# Joint bias-temperature and hot-carrier damage on one set of bonds

**Result.** Two independent first-order processes irreversibly break bonds from the same initial set of density $N_0$. If their separate damages at time $t$ are $N_1$ and $N_2$, their joint damage at that time is

$$N=N_1+N_2-\frac{N_1N_2}{N_0}.$$

The sum of the separate damages exceeds the joint damage by $N_1N_2/N_0$.

## Setting and conventions

I take a model lateral power transistor and look at a short strip of its gate-oxide interface, in the channel next to the source. The strip holds $N_0$ breakable bonds per unit area, all intact at $t=0$. Process 1 is bias-temperature damage and process 2 is hot-carrier damage. Each can break any of the bonds, and a broken bond stays broken.

I compare three runs, each on a fresh strip and each of duration $t$:

- run 1, with process 1 alone, leaves $N_1$ broken bonds per unit area;
- run 2, with process 2 alone, leaves $N_2$;
- the joint run, with both processes, leaves $N$.

Process $i$ has the rate $k_i>0$ per intact bond. This rate is constant in time, the same for every bond in the strip, and the same in the joint run as in run $i$. The last condition is what I mean by independent processes at the level of rates: neither process speeds up or slows down the other. They still compete, because a bond taken by one is no longer available to the other.

## Route A: rate equations

I follow the density of intact bonds. Let $U_i=N_0-N_i$ in run $i$, and $U=N_0-N$ in the joint run.

In run $i$, bonds are lost at the rate $k_i$ times the number still intact:

$$\frac{dU_i}{dt}=-k_iU_i,\qquad U_i(0)=N_0.$$

Multiplying by $e^{k_it}$ turns this into

$$\frac{d}{dt}\left(U_ie^{k_it}\right)=0,$$

so the bracket keeps its initial value $N_0$, and

$$U_i=N_0e^{-k_it},\qquad N_i=N_0\left(1-e^{-k_it}\right).$$

In the joint run an intact bond can be lost in either of two ways, so the loss rates add:

$$\frac{dU}{dt}=-(k_1+k_2)U,\qquad U(0)=N_0.$$

The same integration gives

$$U=N_0e^{-(k_1+k_2)t}.$$

Now I eliminate the rates and the time. The product of the two separate solutions is

$$U_1U_2=N_0^2e^{-k_1t}e^{-k_2t}=N_0U.$$

The surviving fractions therefore multiply:

$$\frac{U}{N_0}=\frac{U_1}{N_0}\,\frac{U_2}{N_0}.$$

I return to the broken bonds by inserting the definitions:

$$N_0-N=\frac{(N_0-N_1)(N_0-N_2)}{N_0}=N_0-N_1-N_2+\frac{N_1N_2}{N_0}.$$

Solving for $N$ gives

$$N=N_1+N_2-\frac{N_1N_2}{N_0}.$$

For $t>0$ both $N_1$ and $N_2$ are positive, so the subtracted term is positive and $N<N_1+N_2$.

## Route B: counting bonds that are hit

Here I use no rate equation. I follow single bonds and count which of them have been hit.

Let the strip contain $n_0$ bonds, labelled $j=1,\dots,n_0$. Each process sends a random stream of hits to each bond. The first hit on an intact bond breaks it, and later hits leave it broken. In run $i$ the bond receives stream $i$. In the joint run it receives both streams, each with the same statistics as in its separate run.

For bond $j$ I define $X_{ij}=1$ if stream $i$ has delivered at least one hit by time $t$, and $X_{ij}=0$ otherwise. In the joint run the bond is intact if both variables are zero. Its damage variable is therefore

$$B_j=1-(1-X_{1j})(1-X_{2j})=X_{1j}+X_{2j}-X_{1j}X_{2j}.$$

The product $X_{1j}X_{2j}$ equals 1 for a bond hit by both streams. Such a bond appears once in the count of run 1 and once in the count of run 2, but it can break once. The product removes the second count.

Let $p_i$ be the probability that $X_{ij}=1$, the same for every bond. The mean damage in run $i$ is then $n_0p_i$, which means

$$p_i=\frac{N_i}{N_0}.$$

The two streams at one bond are statistically independent, so the mean of the product is the product of the means:

$$\langle X_{1j}X_{2j}\rangle=p_1p_2.$$

Summing the mean of $B_j$ over all bonds and dividing by $n_0$ gives

$$\frac{N}{N_0}=p_1+p_2-p_1p_2=\frac{N_1}{N_0}+\frac{N_2}{N_0}-\frac{N_1N_2}{N_0^2}.$$

Multiplication by $N_0$ yields the same result as before:

$$N=N_1+N_2-\frac{N_1N_2}{N_0}.$$

The correction now has a direct meaning: $N_1N_2/N_0$ is the mean density of bonds that both streams have hit.

To connect this count with the first-order rates, I divide $t$ into $m$ equal intervals. For a stream with constant rate $k_i$ and independent intervals, the chance of no hit in one interval is $1-k_it/m$, up to terms that vanish faster than $1/m$. The chance of no hit in the whole time is

$$1-p_i=\lim_{m\to\infty}\left(1-\frac{k_it}{m}\right)^m=e^{-k_it}.$$

This fixes the time dependence of $p_i$. The relation between $N$, $N_1$ and $N_2$ was obtained before this step and does not depend on it.

## What each route assumes

Both routes use the same initial set of bonds, irreversible breaking, fresh strips, equal durations, and processes whose strengths are unchanged in the joint run. They differ in the rest.

| | Route A | Route B |
|---|---|---|
| Quantity followed | density of intact bonds | hits on each bond |
| Meaning of $N$ | solution of a rate equation | mean over random histories |
| Independence | loss rates add | streams at one bond are uncorrelated |
| Time law | first order | any law for the first hit |
| Uniformity | same $k_i$ for every bond | same $p_i$ for every bond |

**Time-dependent rates.** Route A extends to rates $k_i(t)$ that are the same functions of time in the separate and joint runs. Each exponent $k_it$ is replaced by $\int_0^tk_i(t')\,dt'$. The exponents still add in the joint run, so the surviving fractions still multiply.

**Correlation between bonds.** Route B sums means, and the mean of a sum is the sum of the means even if different bonds are correlated. Independence is needed between the two streams at the same bond.

**Uniformity.** Let the hit probabilities vary from bond to bond, with the streams at each bond still independent. With an overbar for the average over the bonds, Route B gives

$$\frac{N}{N_0}=\overline{p_1}+\overline{p_2}-\overline{p_1p_2},$$

$$\overline{p_1p_2}=\overline{p_1}\;\overline{p_2}+\overline{(p_1-\overline{p_1})(p_2-\overline{p_2})}.$$

The last term is the covariance of the two damage profiles. It vanishes if either profile is uniform. The stated result for the whole strip therefore survives a hot-carrier rate that varies along the channel, provided that the bias-temperature rate is uniform there.

If both profiles vary, the correction can change. Suppose process 1 acts on one half of the bonds and process 2 on the other half. No bond is hit twice, and the separate damages add. If instead both act on the same half, with probabilities $p$ and $q$ there, the doubly hit fraction of all bonds is $pq/2$. The uniform formula would give $(p/2)(q/2)=pq/4$, which is half as much. In every case $\overline{p_1p_2}\ge0$, so the sum of separate damages cannot fall below the joint damage.

**Irreversibility.** Let broken bonds heal at a rate $r>0$, equal in all three runs. Run $i$ then approaches the stationary broken fraction $k_i/(k_i+r)$, since breaking and healing balance there. The joint run approaches $(k_1+k_2)/(k_1+k_2+r)$. If I insert the separate stationary fractions into the irreversible formula, its prediction exceeds the true joint fraction by

$$\frac{r\,k_1k_2}{(k_1+r)(k_2+r)(k_1+k_2+r)}>0.$$

Healing thus breaks the product rule for survivors, even though the rates of breaking still add.

## A numerical case

For the model strip I use an assumed bond density $N_0$ of 10¹² cm$^{-2}$ and assumed rates $k_1$ of 2 × 10⁻⁵ s$^{-1}$ and $k_2$ of 5 × 10⁻⁵ s$^{-1}$. Each run lasts 10⁴ s.

To express the damage as a voltage, I let every broken bond hold one elementary charge, with the same sign for all, at the interface. The magnitude of the local threshold shift is then

$$\Delta V=\frac{eN}{C},\qquad C=\frac{\varepsilon_r\varepsilon_0}{d},$$

where $e$ is the elementary charge and $C$ is the oxide capacitance per unit area. I use an assumed oxide thickness $d$ of 7 nm and an assumed relative permittivity $\varepsilon_r$ of 3.9.

| Quantity | Share of $N_0$ (%) | Density (cm$^{-2}$) | Shift (mV) |
|---|---|---|---|
| $N_1$, process 1 alone | 18.1 | 1.81 × 10¹¹ | 58.9 |
| $N_2$, process 2 alone | 39.3 | 3.93 × 10¹¹ | 128 |
| $N_1+N_2$ | 57.5 | 5.75 × 10¹¹ | 187 |
| $N_1N_2/N_0$ | 7.13 | 7.13 × 10¹⁰ | 23.2 |
| $N$, joint run | 50.3 | 5.03 × 10¹¹ | 164 |

Since the shift is proportional to the density, it obeys the same rule:

$$\Delta V=\Delta V_1+\Delta V_2-\frac{\Delta V_1\Delta V_2}{\Delta V_0},\qquad \Delta V_0=\frac{eN_0}{C}.$$

Here $\Delta V_0$, the shift with all bonds broken, is 325 mV.

## How large the overestimate becomes

I divide the excess of the sum by the joint damage and call the ratio $\rho$. Writing $1-e^{-z}=2e^{-z/2}\sinh(z/2)$ in each factor, I get

$$\rho=\frac{N_1+N_2-N}{N}=\frac{2\sinh(k_1t/2)\sinh(k_2t/2)}{\sinh[(k_1+k_2)t/2]}.$$

The addition formula for the hyperbolic sine turns this into

$$\rho=\frac{2}{\coth(k_1t/2)+\coth(k_2t/2)}.$$

Each hyperbolic cotangent falls with time towards 1, so $\rho$ rises with time towards 1 and stays below it. The sum is therefore less than twice the joint damage at any finite time. At short times $\coth z$ approaches $1/z$, and

$$\rho\to\frac{k_1k_2t}{k_1+k_2}.$$

The relative error of simple addition thus starts from zero and grows linearly. In the numerical case $\rho$ is 14.2 %, and the short-time expression gives 14.3 %.

The run duration $t$ is varied in the plot of the separate damages, their sum and the joint damage, with $k_1$ fixed at 2 × 10⁻⁵ s$^{-1}$ and $k_2$ at 5 × 10⁻⁵ s$^{-1}$. The sum and the joint damage start out together and then separate. The sum climbs past the number of bonds available, while the joint damage levels off towards it.

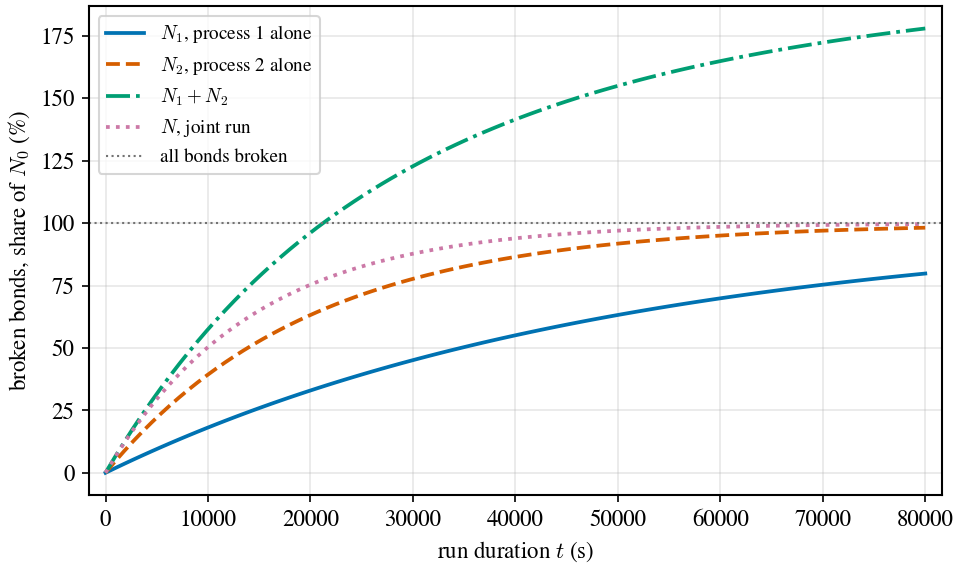

## Where the missing damage goes

In the joint run I can assign each broken bond to the process that broke it. Process $i$ breaks bonds at the rate $k_iU$, so its share is

$$N^{(i)}=k_i\int_0^tN_0e^{-(k_1+k_2)t'}dt'=\frac{k_i}{k_1+k_2}N.$$

In run $i$ the same integral has the larger integrand $N_0e^{-k_it'}$. Each process therefore breaks fewer bonds in the joint run than alone, since the other process removes some of its targets. The two shares add up to $N$, so the two shortfalls add up to the overlap:

$$\left(N_1-N^{(1)}\right)+\left(N_2-N^{(2)}\right)=\frac{N_1N_2}{N_0}.$$

In the numerical case, process 1 loses 3.74 % of $N_0$ and process 2 loses 3.39 %.

## Separating the processes in a mixed test

Suppose that process 1 also runs at its full rate during what I label a hot-carrier test. The test then measures $N$, not $N_2$. Subtracting the bias-temperature result gives

$$N-N_1=N_2\left(1-\frac{N_1}{N_0}\right),$$

which is smaller than $N_2$. The correct separation divides by the fraction that process 1 leaves intact:

$$N_2=\frac{N-N_1}{1-N_1/N_0}.$$

With the numbers above, plain subtraction returns 32.2 % of $N_0$, while process 2 alone breaks 39.3 %. If I added $N_1$ to the mixed test instead, I would count process 1 again and exceed the joint damage by the whole of $N_1$.

## Consequence for lifetime projection

Let failure mean that a fraction $f$ of the bonds is broken, with $0<f<1$. From Route A the separate lifetimes and the joint lifetime are

$$t_i=\frac{-\ln(1-f)}{k_i},\qquad t_J=\frac{-\ln(1-f)}{k_1+k_2}.$$

Hence the reciprocal lifetimes add:

$$\frac1{t_J}=\frac1{t_1}+\frac1{t_2}.$$

This relation needs constant rates and the same criterion $f$ in all runs.

Adding damages gives a different projected lifetime $t_S$, defined by $N_1(t_S)+N_2(t_S)=fN_0$. At that time the joint damage is still below $fN_0$, and it grows with time. It follows that $t_S<t_J$: simple addition projects failure too early.

For a criterion $f$ of 0.3, the model gives $t_1$ of 1.78 × 10⁴ s, $t_2$ of 7130 s and $t_J$ of 5100 s. Adding the damages projects 4710 s.

## Resolving the overlap with finite strips

Route B also gives the counting noise once I add the premise that different bonds are independent. The number broken in a run is then binomial, with variance $n_0p(1-p)$ for a breaking probability $p$. I use three separate strips of equal size and form $D=n_1+n_2-n$ from their broken-bond counts. Its mean and variance are

$$\langle D\rangle=n_0p_1p_2,$$

$$\operatorname{var}D=n_0\left[p_1(1-p_1)+p_2(1-p_2)+p_J(1-p_J)\right],$$

where $p_J=p_1+p_2-p_1p_2$. The variances add because the strips are independent, even though $n$ enters with a minus sign.

For an assumed strip area of 10⁻⁸ cm$^2$, the mean overlap is 713 bonds and the standard deviation of $D$ is 79.8 bonds. The mean grows as $n_0$ and the standard deviation as $\sqrt{n_0}$, so their ratio grows as the square root of the strip area.